Quantum capture by a polarisation potential: Ca⁺ with Na atoms

Problem

A Ca⁺ ion of charge e and mass m₁ = 40 amu collides with Na atoms of mass m₂ = 23 amu in the absence of external fields. Model the ion as a point charge and the atom as a point with an isotropic polarisability 4πε₀α. The polarisability volume α = 25 Å³ is an assumed, round parameter, so the numbers that follow belong to this model. Take the motion to be non-relativistic and let the attraction between the charge and the induced dipole hold at all separations r. Let the origin be a perfect absorber: whatever reaches it is captured, and nothing comes back out.

(a) Find the potential and its characteristic length and energy.

(b) Find the scattering length.

(c) Derive the capture cross section in the limit of low collision energy. Evaluate it at E₁/k_B = 10⁻¹⁰ K and compare it with the s-wave elastic cross section.

(d) Derive the capture cross section in the limit of high collision energy. Evaluate it at E₂/k_B = 0.01 K.

(e) Compare the two rate coefficients. Find the mean time before capture for an ion among atoms of number density n = 10⁸ cm⁻³, taking the collisions to be independent two-body events, all at E₁ or all at E₂.

The constants are e = 1.602 × 10⁻¹⁹ C, ε₀ = 8.854 × 10⁻¹² C²/(J m), ħ = 1.055 × 10⁻³⁴ J s, k_B = 1.381 × 10⁻²³ J/K and 1 amu = 1.661 × 10⁻²⁷ kg.

Solution

Work in the centre-of-mass frame, with reduced mass μ, collision energy E = ħ²k²/(2μ) and relative speed v = ħk/μ. Stationary states carry the time factor exp(−iEt/ħ). At each prompt marked "Predict", write down your answer before reading on.

Step 1. The potential and its scales

Predict: the field of the ion falls as 1/r². With what power of r does the energy of the induced dipole fall?

The field at the atom is F = e/(4πε₀r²), and it induces the dipole moment 4πε₀αF. Raising the field from zero to F changes the energy by −(1/2)(4πε₀α)F², so the power is the fourth:

V(r) = −C₄/r⁴ = −ħ²β²/(2μr⁴),  C₄ = αe²/(8πε₀),  β = √(2μC₄)/ħ.  (1)

With the data,

μ = m₁m₂/(m₁ + m₂) = 14.6 amu = 2.42 × 10⁻²⁶ kg,

C₄ = (2.50 × 10⁻²⁹ m³)(1.60 × 10⁻¹⁹ C)²/[8π × 8.85 × 10⁻¹² C²/(J m)] = 2.88 × 10⁻⁵⁷ J m⁴,

β = √[2 × (2.42 × 10⁻²⁶ kg)(2.88 × 10⁻⁵⁷ J m⁴)]/(1.05 × 10⁻³⁴ J s) = 1.12 × 10⁻⁷ m.

The units reduce to metres because 1 kg = 1 J s²/m². The energy belonging to this length is

E_β = ħ²/(2μβ²) = 1.82 × 10⁻²⁹ J,  or E_β/k_B = 1.32 × 10⁻⁶ K.

Since kβ = √(E/E_β), the two collision energies correspond to k₁β = 0.00870 and k₂β = 87.0. Low energy will mean kβ ≪ 1, and high energy kβ ≫ 1.

Step 2. The absorbing boundary condition

Write the radial function of the partial wave with angular momentum ℓ as u(r)/r. With primes for derivatives with respect to r, the Schrödinger equation becomes

u″ + [k² + β²/r⁴ − ℓ(ℓ + 1)/r²]u = 0.  (2)

Its coefficients are real, so the radial current J = (ħ/μ) Im(u*u′) is independent of r. Positive J means outward flow.

Predict: for k = 0 and ℓ = 0 the local wave number is β/r². What phase does it accumulate, and which sign of that phase describes motion towards the origin?

The integral of β/r² is −β/r, which suggests the trial functions u = r exp(±iβ/r). Differentiation gives

u′ = (1 ∓ iβ/r) exp(±iβ/r),  u″ = −(β²/r³) exp(±iβ/r) = −(β²/r⁴)u.

Both therefore solve (2) for k = 0 and ℓ = 0. From u*u′ = r ∓ iβ their currents are J = ∓ħβ/μ. The upper sign flows inward, and the perfect absorber selects it:

u = r exp(iβ/r),  J = −ħβ/μ.  (3)

As r → 0 the term β²/r⁴ dominates the other two terms in the bracket of (2). The boundary condition for every k and ℓ is thus that u becomes proportional to r exp(iβ/r) at the origin.

Step 3. The scattering length

The scattering length a is defined by the large-r form u ∝ r − a of the zero-energy s wave.

Predict: can a be real when the origin absorbs?

It cannot. The function r − a carries the current (ħ/μ) Im a, so inward flow requires Im a < 0. Expanding (3) for r ≫ β gives

u = r + iβ − β²/(2r) + …,

and therefore

a = −iβ = −i × 112 nm.  (4)

The real part vanishes, and the imaginary part reproduces the current in (3).

Step 4. The s wave at small k

Define S_ℓ by the large-r form

u ∝ exp[−i(kr − ℓπ/2)] − S_ℓ exp[i(kr − ℓπ/2)].

The fraction of the incoming current that fails to return is P_ℓ = 1 − |S_ℓ|². The partial-wave expansion of an incident plane wave then gives the capture cross section and the s-wave elastic cross section:

σ_cap = (π/k²) Σ (2ℓ + 1)P_ℓ,  σ_el = (π/k²)|1 − S₀|².  (5)

The sum runs over ℓ = 0, 1, 2, …

Predict: the s wave meets no barrier, and the origin absorbs all that reaches it. Does P₀ tend to 1 as k → 0?

For ℓ = 0 the terms k² and β²/r⁴ in (2) are equal at r₀ = √(β/k). Introduce the small parameter s = √(kβ), so that kr₀ = β/r₀ = s. Inside r₀ drop k² and use (3). Outside r₀ drop β²/r⁴ and use the free wave exp(−ikr) − S₀ exp(ikr). The two pieces join smoothly if they have the same logarithmic slope D = ru′/u at r₀:

inside,  D = 1 − is;

outside,  D = −is[1 + S₀ exp(2is)]/[1 − S₀ exp(2is)].

Solving the second relation for S₀ and inserting the first gives

S₀ = exp(−2is)(D + is)/(D − is) = exp(−2is)/(1 − 2is).  (6)

To see which orders of (6) can be kept, rewrite (2) for ℓ = 0 as rD′ = D − D² − k²r² − β²/r². Each dropped term equals s² at r₀ and falls off as a power of r on the side where it was dropped, so it shifts D at r₀ by an amount of order s². Since D enters (6) through the ratio is/D, the resulting change in S₀ is of order s³. We may therefore expand through s²:

S₀ = (1 − 2is − 2s² + …)(1 + 2is − 4s² + …) = 1 − 2s² + O(s³).

To leading order in kβ,

S₀ = 1 − 2kβ = 1 − 2ika,  P₀ = 4kβ.  (7)

So P₀ tends to zero. The wave is reflected by the attractive potential before it reaches the absorber, with a probability that tends to 1 as k → 0.

Step 5. The higher partial waves

Predict: waves with ℓ ≥ 1 must also cross a centrifugal barrier. What power of kβ replaces the first power in (7)?

Put z = β/r and u = A r f(z), with A a constant. At k = 0, equation (2) becomes

d²f/dz² + [1 − ℓ(ℓ + 1)/z²]f = 0.

The solution proportional to exp(iz) at large z, that is at small r, is f = z[j_ℓ(z) + i y_ℓ(z)], where j_ℓ and y_ℓ are the spherical Bessel functions. Its modulus tends to 1 at large z, so u carries the inward current |A|²ħβ/μ. At small z, |f| ≈ (2ℓ − 1)!!/z^ℓ, with the convention (−1)!! = 1. Hence for r ≫ β

|u| ≈ |A|(2ℓ − 1)!! r^(ℓ+1)/β^ℓ.

To leading order, a solution growing as r^(ℓ+1) joins the regular free wave kr j_ℓ(kr), which is (kr)^(ℓ+1)/(2ℓ + 1)!! for kr ≪ 1. Equating the coefficients gives

|A| = k^(ℓ+1) β^ℓ/[(2ℓ − 1)!!(2ℓ + 1)!!].

Far out, this free wave is sin(kr − ℓπ/2). Its incoming part has amplitude 1/2 and carries the inward current ħk/(4μ). The absorbed current divided by the incoming current is

P_ℓ = 4β|A|²/k = 4(kβ)^(2ℓ+1)/[(2ℓ − 1)!!(2ℓ + 1)!!]².  (8)

For ℓ = 0 this reproduces (7), and each further unit of ℓ costs a factor of order (kβ)². The p wave contributes 3P₁/P₀ = (kβ)²/3 times as much as the s wave, which is 2.52 × 10⁻⁵ at E₁.

Step 6. The threshold cross section

Predict: P₀ vanishes as k → 0. Does the capture cross section vanish with it?

The factor π/k² in (5) grows faster than P₀ falls. By (8) the s wave supplies the leading term, and we obtain the Vogt–Wannier result

σ_cap = (π/k²)(4kβ) = 4πβ/k  as k → 0.  (9)

The same S₀ gives σ_el = (π/k²)(2kβ)² = 4πβ². Capture diverges as 1/k while s-wave elastic scattering tends to a constant. At E₁ these leading-order formulas give

k₁ = √(2μE₁)/ħ = 7.76 × 10⁴ m⁻¹,  P₀ = 0.0348,

σ_cap = 4π(1.12 × 10⁻⁷ m)/(7.76 × 10⁴ m⁻¹) = 1.82 × 10⁻¹¹ m²,

σ_el = 4π(1.12 × 10⁻⁷ m)² = 1.58 × 10⁻¹³ m².

Capture is the larger of the two by the factor 1/(k₁β) = 115.

Step 7. The Langevin limit

Now treat the motion classically. A collision with impact parameter b has angular momentum μvb = ħλ, where λ = kb. Its radial motion takes place in the effective potential

U(r) = [ħ²/(2μ)](λ²/r² − β²/r⁴).

Predict: which impact parameters lead to capture, and how does the largest of them depend on k?

Setting U′ = 0 puts the top of the barrier at r = √2 β/λ, where its height is U_max = ħ²λ⁴/(8μβ²). The pair reaches the origin if E > U_max, that is if λ is below λ_c = √(2kβ). The largest impact parameter is b_c = λ_c/k, and the disc of this radius is the Langevin cross section:

σ_L = πb_c² = 2πβ/k.  (10)

Predict: tunnelling and reflection above the barrier round off the sharp cut at λ_c. Does (10) survive when kβ ≫ 1?

Use the semiclassical identification λ = ℓ + 1/2. The curvature at the top of the barrier is U″ = −ħ²λ⁶/(2μβ⁴). Writing it as −μω² gives

ħω = ħ²λ³/(√2 μβ²) = √2 dU_max/dλ.

The ratio U_max/(ħω) = λ/(4√2) grows with λ, so for large λ we treat the top as an inverted parabola. The transmission probability of a parabolic barrier is 1/{1 + exp[2π(U_max − E)/(ħω)]}. Expanding its exponent to first order about λ_c gives

P_ℓ = 1/{1 + exp[√2 π(ℓ + 1/2 − λ_c)]}.  (11)

The step is rounded over a range of order one in ℓ, whatever the energy. The sum in (5) is therefore λ_c² plus a correction at most of order λ_c. For kβ ≫ 1 the relative correction vanishes, and σ_cap tends to πλ_c²/k² = σ_L.

At E₂,

k₂ = √(2μE₂)/ħ = 7.76 × 10⁸ m⁻¹,  λ_c = 13.2,  b_c = 17.0 nm,

σ_L = 2π(1.12 × 10⁻⁷ m)/(7.76 × 10⁸ m⁻¹) = 9.08 × 10⁻¹⁶ m².

Summing (2ℓ + 1)P_ℓ term by term with (11) gives 173.5, against λ_c² = 174.0 for the sharp classical cut.

Step 8. Rate coefficients and capture times

The rate coefficient is K = vσ_cap, and an ion among atoms of density n is captured at the rate nK.

Predict: how does K depend on energy in each limit, and does ħ remain in the quantum result?

Both cross sections vary as 1/k, while v is proportional to k. Each limit therefore has a constant rate coefficient. By (1), ħβ = √(2μC₄), so ħ cancels from both:

K₀ = 4πħβ/μ = 4π√(2C₄/μ)  for kβ → 0,

K_L = 2πħβ/μ = 2π√(2C₄/μ)  for kβ ≫ 1.  (12)

The factor 4π can be checked directly from (3). The zero-energy wave function u/r = exp(iβ/r) has unit density and an inward current density ħβ/(μr²). Multiplying by the area 4πr² of a sphere gives the absorbed flux per unit density, 4πħβ/μ, which is K₀.

With v₁ = ħk₁/μ and v₂ = ħk₂/μ,

K₀ = (3.37 × 10⁻⁴ m/s)(1.82 × 10⁻¹¹ m²) = 6.13 × 10⁻¹⁵ m³/s = 6.13 × 10⁻⁹ cm³/s,

K_L = (3.37 m/s)(9.08 × 10⁻¹⁶ m²) = 3.06 × 10⁻¹⁵ m³/s = 3.06 × 10⁻⁹ cm³/s.

For independent collisions the ion survives for a time t with probability exp(−nKt), so its mean time before capture is τ = 1/(nK):

τ₁ = 1/[(10⁸ cm⁻³)(6.13 × 10⁻⁹ cm³/s)] = 1.63 s at E₁,

τ₂ = 1/[(10⁸ cm⁻³)(3.06 × 10⁻⁹ cm³/s)] = 3.26 s at E₂.

The masses and the polarisability set the size of each rate coefficient and the energy E_β that separates the two regimes, but they cancel from the ratio. For a −1/r⁴ potential with purely incoming waves at the origin, the threshold rate coefficient is twice the Langevin value: K₀ = 2K_L.

Compared with the two limits (12), the rate coefficient obtained by summing (5) with the barrier probabilities (11) stays close to K_L and well below K₀ over the energies plotted, with the masses and α held fixed. It ripples as successive partial waves pass over their barriers, and the ripples fade as the energy rises. Since (11) was derived for large λ, the curve is only a rough guide near E_β/k_B = 1.32 × 10⁻⁶ K, and K₀ applies only for E ≪ E_β, to the left of the plotted range.

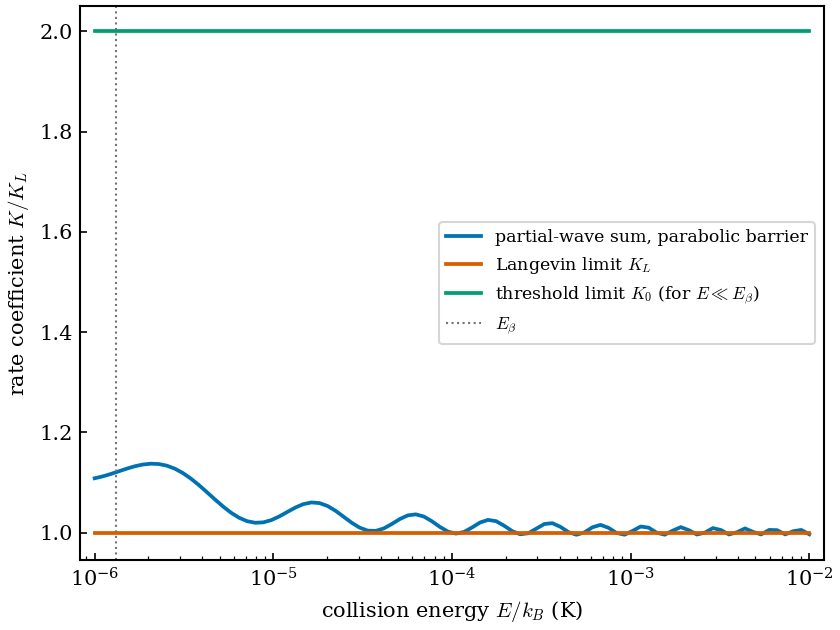

